# Sensitivity of the junction depth of a Gaussian layer to temperature, time and dose

## 1. Premises and conventions

A dopant of one type is driven into silicon that is uniformly doped with the opposite type. The depth $x$ is measured from the silicon surface at $x=0$ into the crystal. $N(x,t)$ is the dopant concentration, $N_B$ the background concentration, $t$ the drive-in time, $T$ the absolute temperature and $k_B$ the Boltzmann constant. All logarithms are natural. The derivation rests on six premises.

1. **One-dimensional diffusion.** The dopant obeys Fick's law with a diffusivity $D$ that depends on temperature but not on position or concentration.
2. **Capped surface.** No dopant crosses $x=0$, and this surface does not move.
3. **Thin source.** At $t=0$ the whole dose $Q$, in atoms per unit area, lies in a layer whose thickness $\delta$ is taken to zero.
4. **Deep crystal.** The silicon extends to $x\to\infty$, where $N$ and $\partial N/\partial x$ vanish.
5. **Fixed background.** $N_B$ is uniform and does not change during the drive-in. Each dopant atom and each background atom contributes one charge, of opposite sign, so the junction lies where $N=N_B$.
6. **Arrhenius diffusivity.** $D=D_0\exp(-E_a/k_BT)$, with constant $D_0$ and $E_a$. The drive-in is isothermal, and a furnace error shifts its temperature for the whole time $t$.

The diffusivity and the time enter through their product,

$$\theta = Dt ,$$

which has the dimension of an area.

## 2. The Gaussian profile

Premises 1 and 2 give the boundary-value problem

$$\frac{\partial N}{\partial t}=D\,\frac{\partial^2 N}{\partial x^2},\qquad \left.\frac{\partial N}{\partial x}\right|_{x=0}=0 .$$

Define the cosine transform

$$C(\kappa,t)=\int_0^\infty N(x,t)\cos(\kappa x)\,dx .$$

Two integrations by parts give

$$\int_0^\infty \frac{\partial^2N}{\partial x^2}\cos(\kappa x)\,dx=\left[\frac{\partial N}{\partial x}\cos(\kappa x)+\kappa N\sin(\kappa x)\right]_0^\infty-\kappa^2C .$$

The bracket vanishes at infinity by premise 4. At $x=0$ its first term vanishes because the surface is capped, and its second because $\sin 0=0$. Hence

$$\frac{dC}{dt}=-D\kappa^2C,\qquad C(\kappa,t)=C(\kappa,0)\,e^{-\theta\kappa^2}.$$

For the initial value, the dose lies in $0\le x\le\delta$. When $\kappa\delta\le\pi$, the cosine in this layer lies between $\cos(\kappa\delta)$ and 1, so

$$Q\cos(\kappa\delta)\le C(\kappa,0)\le Q .$$

Both bounds tend to $Q$ as $\delta\to0$ at fixed $\kappa$. Since $|C(\kappa,0)|\le Q$ for every $\kappa$, the integrand of the inverse transform is bounded by the integrable function $Qe^{-\theta\kappa^2}$. By dominated convergence the limit may be taken under the integral:

$$N(x,t)=\frac{2Q}{\pi}\,G(x),\qquad G(x)=\int_0^\infty e^{-\theta\kappa^2}\cos(\kappa x)\,d\kappa .$$

To evaluate $G$, differentiate with respect to $x$ and integrate by parts, using $\kappa e^{-\theta\kappa^2}=-\frac{1}{2\theta}\frac{d}{d\kappa}e^{-\theta\kappa^2}$:

$$G'(x)=-\int_0^\infty\kappa e^{-\theta\kappa^2}\sin(\kappa x)\,d\kappa=-\frac{x}{2\theta}\,G(x).$$

The Gaussian integral supplies $G(0)=\frac12\sqrt{\pi/\theta}$. Therefore $G(x)=\frac12\sqrt{\pi/\theta}\;e^{-x^2/4\theta}$, and

$$N(x,t)=N_s\,e^{-x^2/4\theta},\qquad N_s=\frac{Q}{\sqrt{\pi\theta}} .$$

$N_s$ is the surface concentration at the end of the drive-in. Integrating the profile over depth gives

$$\int_0^\infty N\,dx=\frac{Q}{\sqrt{\pi\theta}}\,\sqrt{\pi\theta}=Q ,$$

so the dose is conserved, as the cap requires. A longer or hotter drive-in lowers $N_s$ in proportion to $\theta^{-1/2}$.

## 3. The junction depth

At fixed $\theta$ the profile falls strictly from $N_s$ to zero as $x$ increases. It therefore crosses $N_B$ at one positive depth if $N_s>N_B$, and at none otherwise. Setting $N(x_j)=N_B$ and taking the logarithm gives

$$x_j=2\sqrt{\theta L},\qquad L=\ln\frac{N_s}{N_B}=\ln\frac{Q}{N_B\sqrt{\pi\theta}}>0 .$$

The product $\theta$ appears twice. The factor $\sqrt\theta$ describes the spreading of the profile, and $L$ contains the dilution of the fixed dose.

## 4. Finite changes of the process variables

Let the process variables change to

$$\theta'=\theta e^{u},\qquad Q'=Qe^{v},\qquad N_B'=N_Be^{w}.$$

The definition of $L$ gives

$$L'=L+v-\frac u2-w .$$

As long as $L'>0$, the new junction depth is $x_j'=2\sqrt{\theta'L'}$. Dividing by $x_j$ and taking the logarithm,

$$\ln\frac{x_j'}{x_j}=\frac u2+\frac12\ln(1+y),\qquad y=\frac{v-u/2-w}{L}. \tag{A}$$

This relation holds for finite changes, because no expansion has been made.

## 5. The logarithmic sensitivities

To first order in small changes, $\ln(1+y)$ becomes $y$. Equation (A) then reads

$$d\ln x_j=\left(\frac12-\frac1{4L}\right)d\ln\theta+\frac1{2L}\,d\ln Q-\frac1{2L}\,d\ln N_B .$$

The coefficients are the partial derivatives

$$\boxed{\frac{\partial\ln x_j}{\partial\ln(Dt)}=\frac12-\frac1{4L}},\qquad \boxed{\frac{\partial\ln x_j}{\partial\ln Q}=\frac1{2L}},\qquad \frac{\partial\ln x_j}{\partial\ln N_B}=-\frac1{2L}.$$

In each derivative the other two of the variables $\theta$, $Q$ and $N_B$ are held fixed. The term $-1/(4L)$ comes from the dilution. If $N_s$ were held fixed instead of $Q$, then $L$ would be constant and the first coefficient would be $1/2$.

**Check by dimensions.** Let a change of length unit multiply the numerical value of every length by $\lambda$. The values of $\theta$, $Q$, $N_B$ and $x_j$ are then multiplied by $\lambda^2$, $\lambda^{-2}$, $\lambda^{-3}$ and $\lambda$. The three coefficients must therefore satisfy

$$2\left(\frac12-\frac1{4L}\right)-2\,\frac1{2L}+3\,\frac1{2L}=1 .$$

The terms in $1/L$ add to $-\frac12-1+\frac32=0$, so the condition is met.

**Size of the remainder.** For $|y|<1$, the series of the logarithm gives

$$|\ln(1+y)-y|\le\sum_{n=2}^\infty\frac{|y|^n}{n}\le\frac{y^2}{2}\sum_{m=0}^\infty|y|^m=\frac{y^2}{2(1-|y|)} .$$

Replacing $\ln(1+y)$ by $y$ in (A) thus changes $\ln(x_j'/x_j)$ by at most

$$\frac{y^2}{4(1-|y|)} . \tag{B}$$

## 6. Sign of the drive-in sensitivity

The coefficient $\frac12-\frac1{4L}$ is positive for $L>\frac12$, zero at $L=\frac12$ and negative for $0<L<\frac12$. At fixed $Q$ and $N_B$, $L$ decreases steadily as $\theta$ grows. The junction therefore first moves deeper, reaches a greatest depth at $L=\frac12$, and then returns towards the surface.

At the turning point $Q/\sqrt{\pi\theta}=N_Be^{1/2}$. Writing $e$ for the base of natural logarithms,

$$\theta_{\max}=\frac{Q^2}{\pi e N_B^2},\qquad x_{j,\max}=\sqrt{2\theta_{\max}}=\frac{Q}{N_B}\sqrt{\frac{2}{\pi e}} .$$

A positive temperature or time error deepens the junction to first order if $L>\frac12$. The dose coefficient $1/(2L)$ is positive wherever a junction exists, and it grows without bound as $L\to0$.

The sign change of the drive-in sensitivity at $L=\frac12$ appears when the two boxed coefficients of Section 5, which depend on $L$ alone, are plotted against $L$. The drive-in coefficient crosses zero there and rises towards $\frac12$ at large $L$, while the dose coefficient stays positive and falls. The two are equal at $L=\frac32$; below this value the junction depth responds more strongly to a relative change of $Q$ than to an equal one of $Dt$ if both coefficients are compared with their signs.

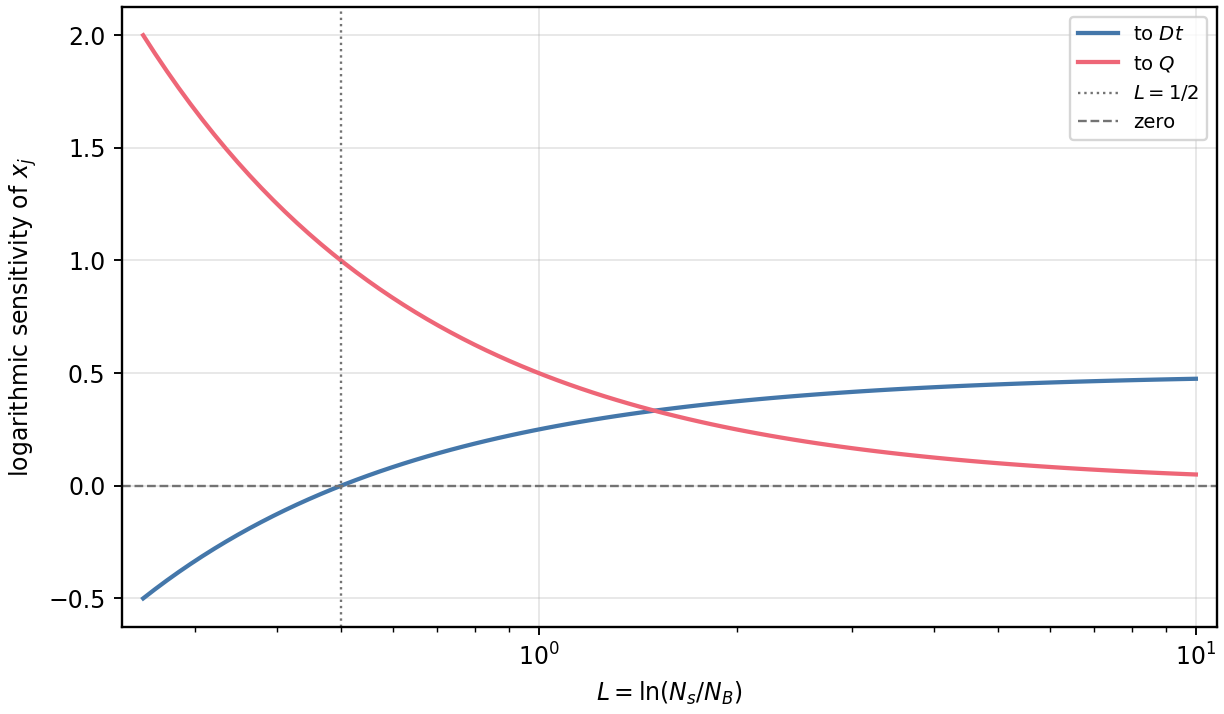

## 7. Temperature and time errors

From $\theta=Dt$ and premise 6,

$$\ln\theta=\ln D_0-\frac{E_a}{k_BT}+\ln t ,$$

where $D_0$ and $t$ stand for their numerical values in a fixed set of units. Differentiation gives

$$d\ln\theta=\frac{E_a}{k_BT}\frac{dT}{T}+\frac{dt}{t}.$$

At fixed background, the process errors combine as

$$\frac{dx_j}{x_j}=\left(\frac12-\frac1{4L}\right)\left(\frac{E_a}{k_BT}\frac{dT}{T}+\frac{dt}{t}\right)+\frac1{2L}\frac{dQ}{Q}. \tag{C}$$

For a furnace error at fixed time and dose this reduces to

$$\boxed{\frac{dx_j}{x_j}=\left(\frac12-\frac1{4L}\right)\frac{E_a}{k_BT}\,\frac{dT}{T}} .$$

Temperature and time act through the same product $\theta$. The ratio of their relative sensitivities is therefore $E_a/k_BT$, whatever the value of $L\neq\frac12$.

For a finite furnace error $\Delta T$, the change of $\ln\theta$ at fixed time is

$$u_T=\frac{E_a}{k_B}\left(\frac1T-\frac1{T+\Delta T}\right)=\frac{E_a}{k_BT}\,\frac{\Delta T}{T+\Delta T}. \tag{D}$$

Inserting $u=u_T$ in (A) gives the junction shift without linearising in $\Delta T$.

## 8. Compensation of a known furnace error

Suppose the shifted temperature $T+\Delta T$ is known before the drive-in. The intended depth can be restored through the time or through the dose.

**Through the time.** Keeping $\theta$ unchanged requires $D(T+\Delta T)\,t'=D(T)\,t$, hence

$$t'=t\,e^{-u_T}. \tag{E}$$

This restores the whole profile, because at fixed $Q$ the profile depends on temperature and time through $\theta$ alone.

**Through the dose.** Keep the time $t$, and set $u=u_T$, $w=0$ and $x_j'=x_j$ in (A). Then $1+y=e^{-u_T}$, which gives

$$\ln\frac{Q'}{Q}=\frac{u_T}2-L\left(1-e^{-u_T}\right). \tag{F}$$

Its first-order form is $dQ/Q=-(L-\frac12)\,u_T$. The factor $L-\frac12$ is the ratio of the two boxed coefficients in Section 5. This correction restores the junction depth but not the profile, since $\theta$ remains changed.

## 9. Numerical illustration: capped aluminium drive-in

Aluminium, as the acceptor, is driven into n-type silicon with donor concentration $N_B=$ 10¹⁴ cm⁻³ at 1250 °C, so that $T=$ 1523.15 K. The dose is $Q=$ 10¹⁵ cm⁻² and the time is $t=$ 36000 s. The diffusivity is modelled with the assumed values $D_0=$ 1 cm²/s and $E_a=$ 3.4 eV. The depths and sensitivities below are results of this model.

The successive steps give:

| Quantity | Value |
|---|---|
| $E_a/k_BT$ | 25.9 |
| $D$ | 5.63 × 10⁻¹² cm²/s |
| $\theta=Dt$ | 2.03 × 10⁻⁷ cm² |
| $N_s=Q/\sqrt{\pi\theta}$ | 1.25 × 10¹⁸ cm⁻³ |
| $L=\ln(N_s/N_B)$ | 9.44 |
| $x_j=2\sqrt{\theta L}$ | 27.6 µm |
| $\frac12-\frac1{4L}$ | 0.474 |
| $\frac1{2L}$ | 0.0530 |
| $\left(\frac12-\frac1{4L}\right)E_a/k_BT$ | 12.3 |

Here $L>\frac12$, so the junction lies on the branch where a hotter drive-in moves it deeper. The slope with temperature is $\partial x_j/\partial T=$ 0.223 µm/K.

Consider a furnace that is 2 K too hot, a drive-in that is 300 s too long and a dose that is 5 % too high. The first-order shifts follow from (C). For comparison, the junction condition $N(x_j')=N_B$ is solved again with the changed inputs.

| Error | First-order $\Delta x_j/x_j$ | Junction condition solved again |
|---|---|---|
| Temperature | 1.61 % | 1.62 % |
| Time | 0.395 % | 0.394 % |
| Dose | 0.265 % | 0.258 % |
| All three together | 2.27 % | 2.29 % |

For the three errors together, the two results differ by less than one hundredth of the first-order value. The temperature error contributes more than the time and dose errors combined.

If the temperature error is known beforehand, (E) calls for shortening the drive-in by 1200 s. At unchanged time, (F) calls instead for lowering the dose by 25.8 %. The relative dose correction is the larger of the two, in line with the factor $L-\frac12$.

With the furnace error alone, the first-order law gives the final result of the illustration: $\Delta x_j/x_j=$ 1.61 %, or $\Delta x_j=$ 0.445 µm for a temperature error of 2 K.